# The Lehmann representation of the time-ordered Green's function

The one-particle Green's function of an $N$-electron ground state is a sum of simple poles, located at the energies for adding or removing one electron. The steps below derive this form, find the interval that contains no pole, and evaluate that interval for a model sodium cluster. At each **Predict** prompt, work out your answer before reading on.

## Premises and conventions

We set $\hbar=1$ until the cluster is treated, so the frequency $\omega$ is an energy. The label $x=(\mathbf r,\sigma)$ combines position and spin, and $\int dx$ includes the spin sum.

**P1. Fermions.** The field operators obey

$$\{\psi(x),\psi^\dagger(x')\}=\delta(x-x'),\qquad \{\psi(x),\psi(x')\}=0. \tag{1}$$

**P2. Dynamics.** The Hamiltonian $\hat H$ is Hermitian, independent of time, and commutes with the number operator $\hat N=\int dx\,\psi^\dagger(x)\psi(x)$. No chemical potential is subtracted from it. The interaction may have any strength.

**P3. Spectrum.** The electrons are confined to a finite volume. For each electron number $M$, the spectrum is discrete and bounded below, and the eigenstates $|M,n\rangle$ form a complete orthonormal set. Their energies are $E_n(M)$, with $n=0$ the lowest.

**P4. State.** The temperature is zero and the system is in a nondegenerate ground state $|N,0\rangle$. Brackets $\langle\cdots\rangle$ denote expectation values in this state.

With the Heisenberg operator $\psi(x,t)=e^{i\hat Ht}\psi(x)e^{-i\hat Ht}$, the Green's function is defined by

$$G(x,t;x',t')=-i\,\langle T\,\psi(x,t)\,\psi^\dagger(x',t')\rangle. \tag{2}$$

The symbol $T$ places the operator with the later time on the left and supplies a minus sign when it exchanges two fermion operators.

## Step 1. Write out the time ordering

> **Predict.** Equation (2) contains two orderings. How many electrons are present between the two operators in each?

Put $\tau=t-t'$ and let $\theta$ be the unit step function. The definition of $T$ gives

$$G=-i\,\theta(\tau)\,\langle\psi(x,t)\psi^\dagger(x',t')\rangle+i\,\theta(-\tau)\,\langle\psi^\dagger(x',t')\psi(x,t)\rangle. \tag{3}$$

From (1) follow $[\hat N,\psi^\dagger]=\psi^\dagger$ and $[\hat N,\psi]=-\psi$, so $\psi^\dagger$ raises the electron number by one and $\psi$ lowers it by one. By P2, time evolution leaves that number unchanged.

For $\tau>0$ the creation operator acts first, and the intermediate state has $N+1$ electrons. For $\tau<0$ the annihilation operator acts first, and the intermediate state has $N-1$ electrons. We call these the addition term and the removal term.

## Step 2. Insert complete sets of states

> **Predict.** Which resolution of the identity belongs between the operators in each term, and which matrix elements appear?

By P3 and Step 1, we may insert $\sum_n|N+1,n\rangle\langle N+1,n|$ in the addition term and $\sum_m|N-1,m\rangle\langle N-1,m|$ in the removal term. The matrix elements that appear are the **Dyson amplitudes**

$$f_n(x)=\langle N,0|\psi(x)|N+1,n\rangle,\qquad g_m(x)=\langle N-1,m|\psi(x)|N,0\rangle. \tag{4}$$

Both are defined with $\psi$, so the state with more electrons stands on the right. Complex conjugation gives the matrix elements of $\psi^\dagger$:

$$f_n^*(x')=\langle N+1,n|\psi^\dagger(x')|N,0\rangle,\qquad g_m^*(x')=\langle N,0|\psi^\dagger(x')|N-1,m\rangle.$$

At equal times the two insertions therefore yield

$$\langle\psi(x)\psi^\dagger(x')\rangle=\sum_n f_n(x)f_n^*(x'),\qquad \langle\psi^\dagger(x')\psi(x)\rangle=\sum_m g_m(x)g_m^*(x'). \tag{5}$$

In both sums the conjugated amplitude carries $x'$, the argument of the creation operator.

## Step 3. Find the total weight

> **Predict.** What do you obtain by adding the two equations in (5)?

The left sides add up to the expectation value of the anticommutator in (1). Hence

$$\sum_n f_n(x)f_n^*(x')+\sum_m g_m(x)g_m^*(x')=\delta(x-x'). \tag{6}$$

Equations between such kernels are understood as statements about matrix elements between square-integrable functions. Take a normalized function $u$ and write $\langle u|f\rangle=\int dx\,u^*(x)f(x)$. Multiplying (6) by $u^*(x)u(x')$ and integrating over both arguments gives

$$\sum_n|\langle u|f_n\rangle|^2+\sum_m|\langle u|g_m\rangle|^2=1. \tag{7}$$

Define the weights $Z_n^+=\int dx\,|f_n|^2$ and $Z_m^-=\int dx\,|g_m|^2$. For a nonzero $f_n$, choose $u=f_n/\sqrt{Z_n^+}$. One term of (7) then equals $Z_n^+$ and the others are nonnegative, so $Z_n^+\le1$. The same argument gives $Z_m^-\le1$.

Setting $x'=x$ in the second equation of (5) and integrating produces $\langle\hat N\rangle$ on the left. The removal weights thus obey

$$\sum_m Z_m^-=N. \tag{8}$$

## Step 4. Extract the time dependence

> **Predict.** Each amplitude acquires a phase $e^{-i\varepsilon t}$. Write $\varepsilon$ as a difference of total energies in both cases, paying attention to the order.

In a matrix element of $e^{i\hat Ht}\psi(x)e^{-i\hat Ht}$ between eigenstates, each exponential acts on the state next to it and becomes a number:

$$\langle N,0|\psi(x,t)|N+1,n\rangle=e^{iE_0(N)t}f_n(x)\,e^{-iE_n(N+1)t}=f_n(x)\,e^{-i\varepsilon_n^+t},$$

$$\langle N-1,m|\psi(x,t)|N,0\rangle=e^{iE_m(N-1)t}g_m(x)\,e^{-iE_0(N)t}=g_m(x)\,e^{-i\varepsilon_m^-t}.$$

Here

$$\varepsilon_n^+=E_n(N+1)-E_0(N),\qquad \varepsilon_m^-=E_0(N)-E_m(N-1). \tag{9}$$

Each is the energy of the state with more electrons minus that of the state with fewer.

The matrix elements of $\psi^\dagger(x',t')$ are the complex conjugates, taken at $x'$ and $t'$. They supply factors $e^{+i\varepsilon t'}$, so the two times combine into $\tau$. Equation (3) becomes

$$G(x,x';\tau)=-i\,\theta(\tau)\sum_n f_n(x)f_n^*(x')\,e^{-i\varepsilon_n^+\tau}+i\,\theta(-\tau)\sum_m g_m(x)g_m^*(x')\,e^{-i\varepsilon_m^-\tau}. \tag{10}$$

## Step 5. Transform to frequency

The terms of (10) oscillate without decaying. We therefore define the Fourier transform with a convergence factor,

$$G(x,x';\omega)=\lim_{\eta\to0^+}\int_{-\infty}^{\infty}d\tau\,e^{i\omega\tau-\eta|\tau|}\,G(x,x';\tau), \tag{11}$$

where the limit is taken in the sense of distributions in $\omega$.

Between normalized functions $u$ and $v$, the Cauchy–Schwarz inequality and (7) bound the summed moduli of the coefficients in (10) by 1. The factor $e^{-\eta|\tau|}$ is integrable, so Fubini's theorem allows us to integrate term by term.

> **Predict.** The two terms of (10) have opposite prefactors, $-i$ and $+i$. Will their residues have opposite signs? On which side of the real axis will each pole lie?

For the addition term, $|\tau|=\tau$ and the integrand vanishes at the upper limit:

$$-i\int_0^\infty d\tau\,e^{i(\omega-\varepsilon+i\eta)\tau}=-i\,\frac{0-1}{i(\omega-\varepsilon+i\eta)}=\frac{1}{\omega-\varepsilon+i\eta}.$$

For the removal term, $|\tau|=-\tau$ and the integrand vanishes at the lower limit:

$$+i\int_{-\infty}^0 d\tau\,e^{i(\omega-\varepsilon-i\eta)\tau}=+i\,\frac{1-0}{i(\omega-\varepsilon-i\eta)}=\frac{1}{\omega-\varepsilon-i\eta}.$$

Both residues are $+1$. The point $\tau=0$ is the lower limit of one integral and the upper limit of the other, and this sign compensates the fermionic sign in (3).

Inserting these integrals into (10) and (11), and writing $i0$ for the limit, gives the **Lehmann representation**:

$$\boxed{G(x,x';\omega)=\sum_n\frac{f_n(x)f_n^*(x')}{\omega-[E_n(N+1)-E_0(N)]+i0}+\sum_m\frac{g_m(x)g_m^*(x')}{\omega-[E_0(N)-E_m(N-1)]-i0}} \tag{12}$$

It holds under P1–P4. The addition poles lie at $\varepsilon_n^+-i0$, just below the real axis, and the removal poles lie at $\varepsilon_m^-+i0$, just above it.

To check the signs, invert one term at finite $\eta$ with $\int d\omega\,e^{-i\omega\tau}/2\pi$. For $\tau>0$, Jordan's lemma lets us close the contour clockwise in the lower half-plane, and an addition pole contributes $-i\,e^{-i\varepsilon\tau-\eta\tau}$. For $\tau<0$ we close counterclockwise in the upper half-plane, and a removal pole contributes $+i\,e^{-i\varepsilon\tau+\eta\tau}$. As $\eta\to0^+$ these reproduce (10).

## Step 6. Locate the pole-free interval

Define the ionization energy and the electron affinity by

$$I=E_0(N-1)-E_0(N),\qquad A=E_0(N)-E_0(N+1).$$

> **Predict.** If the final state is excited, does its addition pole move up or down? What about a removal pole?

In (9), $E_n(N+1)$ enters with a plus sign and $E_m(N-1)$ with a minus sign. Separating the excitation energies gives

$$\varepsilon_n^+=-A+[E_n(N+1)-E_0(N+1)]\ge-A,$$

$$\varepsilon_m^-=-I-[E_m(N-1)-E_0(N-1)]\le-I.$$

Addition poles extend upward from $-A$, and removal poles extend downward from $-I$. For these bounds to enclose an interval we need one further premise.

**P5. Convexity at $N$.** The ground-state energies satisfy $E_0(N+1)+E_0(N-1)>2E_0(N)$, which is the statement $I>A$.

Under P1–P5, the interval $-I<\omega<-A$ contains no pole. Its width is the **fundamental gap**

$$\boxed{E_{\mathrm g}=I-A=E_0(N+1)+E_0(N-1)-2E_0(N)} \tag{13}$$

> **Predict.** Must the two ends of this interval be poles? Does the width depend on the zero of the one-electron energy?

The residue at $-A$ is the sum of $f_n(x)f_n^*(x')$ over the ground states with $N+1$ electrons. Its diagonal matrix elements are sums of squared moduli, so the terms cannot cancel. Thus $-A$ is a pole if at least one of these states has a nonzero Dyson amplitude. If all those amplitudes vanish, the pole-free region extends beyond $-A$. The same reasoning applies at $-I$.

Shifting the one-electron energy by a constant $c$ adds $c\hat N$ to $\hat H$. Every energy in (9) then moves by $c$, and the width (13) is unchanged.

## Step 7. Read off the spectral function

Collect the poles and residues in the spectral function

$$S(x,x';\omega)=\sum_n f_n(x)f_n^*(x')\,\delta(\omega-\varepsilon_n^+)+\sum_m g_m(x)g_m^*(x')\,\delta(\omega-\varepsilon_m^-).$$

Its diagonal element $S_{uu}(\omega)$ in a normalized function $u$ is nonnegative. By (7), it integrates to 1.

> **Predict.** Does the imaginary part of $G_{uu}(\omega)$ have the same sign on both sides of the gap?

Choose any $\mu$ with $-I<\mu<-A$. Apply the Sokhotski–Plemelj formula $1/(y\pm i0)=\mathcal P(1/y)\mp i\pi\delta(y)$, in which $\mathcal P$ denotes the principal value, to each term of (12). The addition poles all lie above $\mu$ and the removal poles below it, so

$$\operatorname{Im}G_{uu}(\omega)=-\pi\,\operatorname{sgn}(\omega-\mu)\,S_{uu}(\omega). \tag{14}$$

The imaginary part is nonnegative below the gap, zero inside it, and nonpositive above it.

## Step 8. Evaluate the sums for a model with charging energy

Take a complete orthonormal set of spin orbitals $\varphi_k$ with energies $\lambda_k$, and expand $\psi(x)=\sum_k\varphi_k(x)c_k$. Consider

$$\hat H=\sum_k\lambda_k\,c_k^\dagger c_k+\frac U2(\hat N-N)^2,\qquad U\ge0, \tag{15}$$

where $N$ is the electron number of the neutral system. The interaction is constant at fixed electron number, so the Slater determinants of the $\varphi_k$ are eigenstates.

The state $|N,0\rangle$ fills the $N$ lowest spin orbitals. Let $\lambda_{\mathrm H}$ be the highest occupied level and $\lambda_{\mathrm L}$ the lowest empty one. P4 requires $\Delta=\lambda_{\mathrm L}-\lambda_{\mathrm H}>0$, that is, a closed shell.

> **Predict.** Which determinants have nonzero Dyson amplitudes, and in which direction does $U$ move their poles?

The state $\psi^\dagger(x)|N,0\rangle$ is a combination of the determinants $c_k^\dagger|N,0\rangle$ with $k$ empty. Each has energy $E_0(N)+\lambda_k+U/2$, and (4) gives it the amplitude $f_k=\varphi_k$.

Likewise, $\psi(x)|N,0\rangle$ is a combination of the determinants $c_k|N,0\rangle$ with $k$ occupied. Each has energy $E_0(N)-\lambda_k+U/2$ and amplitude $g_k=\varphi_k$. All other determinants have zero amplitude by orthogonality. Equation (12) becomes

$$G(x,x';\omega)=\sum_{k\ \mathrm{empty}}\frac{\varphi_k(x)\varphi_k^*(x')}{\omega-(\lambda_k+U/2)+i0}+\sum_{k\ \mathrm{occupied}}\frac{\varphi_k(x)\varphi_k^*(x')}{\omega-(\lambda_k-U/2)-i0}. \tag{16}$$

Each contributing state has weight 1. The addition poles move up by $U/2$ and the removal poles move down by $U/2$, so

$$I=-\lambda_{\mathrm H}+\frac U2,\qquad A=-\lambda_{\mathrm L}-\frac U2,\qquad E_{\mathrm g}=\Delta+U. \tag{17}$$

Since $\Delta+U>0$, P5 is satisfied. At $U=0$ the poles are the orbital energies of independent electrons.

## Illustration: a spherical sodium cluster

We restore $\hbar$ and use SI units. A cluster of $N$ sodium atoms is modelled by (15) with the following assumptions, and all results below belong to this model.

- Each atom contributes one electron with the free-electron mass $m_{\mathrm e}$.
- The electrons move in a constant potential $V_0$ inside a hard-walled sphere of radius $R=r_sN^{1/3}$, with an assumed $r_s$ = 0.2 nm.
- The charging term is the energy $Q^2/(8\pi\varepsilon_0R)$ of a conducting sphere with charge $Q=-e(\hat N-N)$.
- The constant $V_0$ is chosen so that $(\lambda_{\mathrm H}+\lambda_{\mathrm L})/2=-W$, measured from the vacuum level. For $W$ we take the work function of polycrystalline sodium, 2.75 eV (compiled value, listed by Tran, 2019).

Comparison with (15) gives

$$U=\frac{e^2}{4\pi\varepsilon_0R},$$

which is $e^2/R$ in Gaussian units.

The radial solutions regular at the centre are spherical Bessel functions $j_l$, and they must vanish at the wall. With $z_{\nu l}$ the $\nu$-th positive zero of $j_l$, the levels are

$$\lambda_{\nu l}=V_0+\frac{\hbar^2z_{\nu l}^2}{2m_{\mathrm e}R^2},$$

each holding $2(2l+1)$ electrons. Ordering the zeros gives the shell sequence 1s, 1p, 1d, 2s, 1f, 2p, 1g, 2d, 1h, 3s, 2f. Equation (17) now reads

$$E_{\mathrm g}=\frac{e^2}{4\pi\varepsilon_0R}+\frac{\hbar^2(z_{\mathrm L}^2-z_{\mathrm H}^2)}{2m_{\mathrm e}R^2},\qquad I=W+\frac{E_{\mathrm g}}2,\qquad A=W-\frac{E_{\mathrm g}}2. \tag{18}$$

> **Predict.** The first term of $E_{\mathrm g}$ falls as $1/R$. Can the second term keep the gap open as the cluster grows?

It cannot, as two bounds show. First, the zeros of $j_0$ are the multiples of $\pi$, so $z_{\mathrm L}\le z_{\mathrm H}+\pi$.

Second, inscribe a cube of side $2R/\sqrt3$ in the sphere, and let $p$ be the smallest integer with $p^3\ge N/2$. With hard walls, the cube has at least $p^3$ spatial orbitals of wave number at most $3\pi p/(2R)$. By the min–max principle, each level of the sphere lies at or below the level of the cube with the same rank. Hence $z_{\mathrm H}\le3\pi p/2$.

Together these give $z_{\mathrm L}^2-z_{\mathrm H}^2\le\pi^2(3p+1)$. Since $p<R/r_s+1$, we obtain

$$U<E_{\mathrm g}<U+\frac{\pi^2\hbar^2}{2m_{\mathrm e}R^2}\left(\frac{3R}{r_s}+4\right). \tag{19}$$

Both bounds fall as $1/R$ at large $R$. The gap therefore closes, and by (18) both $I$ and $A$ tend to $W$.

### Poles and gap

For $N$ = 20 the shells are filled through 2s, and 1f is the lowest empty shell. The radius is 0.543 nm, which gives $U$ = 2.65 eV and $\Delta$ = 1.21 eV.

> **Predict.** Which two shells bound the pole-free interval, and what must the removal weights add up to?

The five lowest poles of (16) are:

| Shell | $z_{\nu l}$ | Type | Pole (eV) | Summed weight |
|---|---|---|---|---|
| 1s | 3.142 | removal | -8.51 | 2 |
| 1p | 4.493 | removal | -7.17 | 6 |
| 1d | 5.763 | removal | -5.49 | 10 |
| 2s | 6.283 | removal | -4.68 | 2 |
| 1f | 6.988 | addition | -0.82 | 14 |

The removal weights add up to 20, as (8) requires. The 2s pole gives $I$ = 4.68 eV and the 1f pole gives $A$ = 0.82 eV. The pole-free interval between them has the width $E_{\mathrm g}$ = 3.86 eV.

Applying (18) to this cluster and three larger closed shells gives:

| $N$ | Last filled, first empty | $R$ (nm) | $U$ (eV) | $\Delta$ (eV) | $I-A$ (eV) | $(I-A)/U$ |
|---|---|---|---|---|---|---|
| 20 | 2s, 1f | 0.543 | 2.65 | 1.21 | 3.86 | 1.46 |
| 40 | 2p, 1g | 0.684 | 2.11 | 0.59 | 2.70 | 1.28 |
| 58 | 1g, 2d | 0.774 | 1.86 | 1.00 | 2.86 | 1.54 |
| 92 | 3s, 2f | 0.903 | 1.59 | 0.92 | 2.52 | 1.58 |

The decrease is not monotonic: from $N$ = 40 to $N$ = 58, the rise in the shell spacing $\Delta$ outweighs the fall in $U$. At all four sizes the charging energy is the larger contribution, and the width of the pole-free interval lies between one and two times $e^2/(4\pi\varepsilon_0R)$.

Both bounds in (19) fall steadily as the cluster grows, and so force the gap between them to close. The figure shows them against $R$ on logarithmic axes for $r_s$ = 0.2 nm, with the widths $I-A$ for $N$ = 20, 40, 58 and 92 as points from left to right. The four points lie between the lines $U$ and $2U$, well below the upper bound.

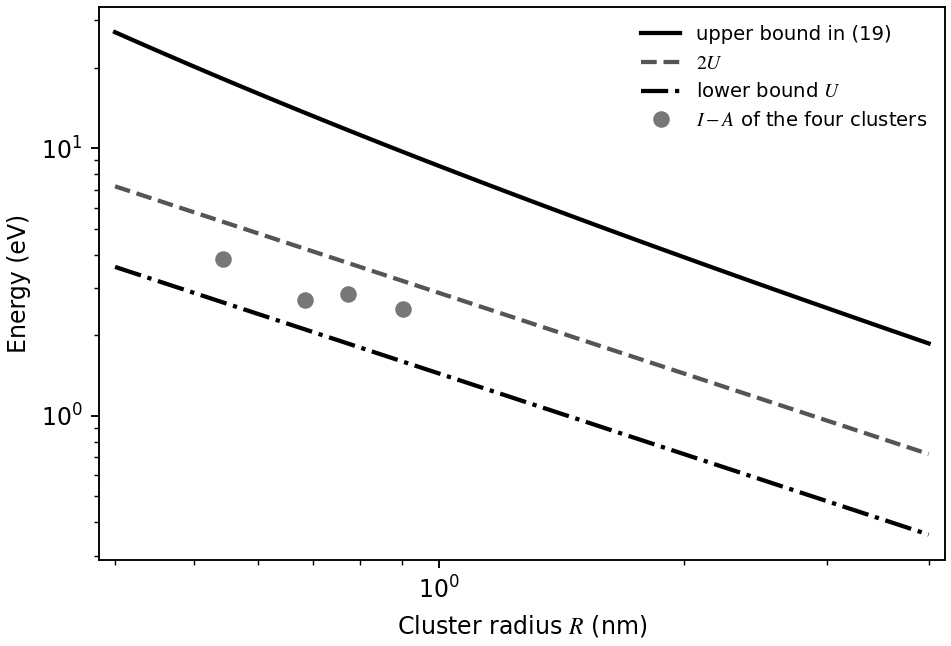

